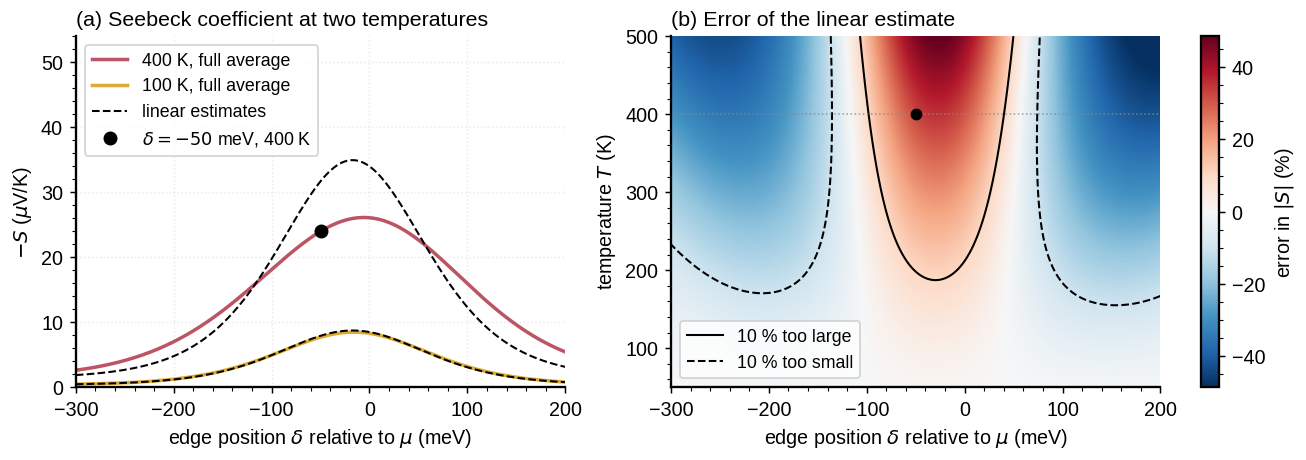

Start with a metal whose electrons relax independently. Each energy $\varepsilon$ contributes $\sigma(\varepsilon)$ to the conductivity, weighted by the thermal window $w=-\partial f^0/\partial\varepsilon$, where $f^0$ is the Fermi function. The Seebeck coefficient is the mean carrier energy relative to the chemical potential $\mu$ (energies in eV):

$$-S=\frac{1}{T}\,\frac{\int\sigma\,(\varepsilon-\mu)\,w\,d\varepsilon}{\int\sigma\,w\,d\varepsilon}.$$

Integrate the numerator by parts. It becomes $\int\sigma'(\varepsilon)\,W(\varepsilon)\,d\varepsilon$, where $W$ is a positive hump centred on $\mu$, a few $k_BT$ wide, with area $(\pi^2/3)(k_BT)^2$. So $S$ measures a thermally smoothed slope divided by a smoothed conductivity. If $\sigma$ is straight across the window, smoothing changes nothing:

$$-S\approx\frac{\pi^2}{3}k_B^2T\,\frac{\sigma'(\mu)}{\sigma(\mu)}.$$

In this model metal, scattering doubles below an edge at $\mu+\delta$, with width parameter $\Delta=50$ meV. The slope $\sigma'$ therefore has a peak at the edge, and changing $\delta$ slides that peak past $\mu$. Smoothing lowers a peak and fills its flanks, which is how the solid 400 K curve in (a) differs from its dashed partner. Where the two cross, the error changes sign; find the same two $\delta$ on the dotted line in (b). Good agreement there is a cancellation: $\sigma$ is still curved.

The leading relative error grows as $T^2$. At the black point, (a) gives about 32 against 24 μV/K, an error of 33 %. Scaling back, 10 % should be reached near $400\sqrt{10/33}\approx220$ K. Go straight down from the point in (b) to the solid contour: it lies somewhat lower, because at 400 K the growth is already slower than $T^2$.

The lowest contour minimum sets the safe range. Below about 150 K, the linear formula holds within 10 % for every $\delta$ drawn. There $k_BT\lesssim13$ meV, roughly $\Delta/4$. Which side of the edge sets this limit?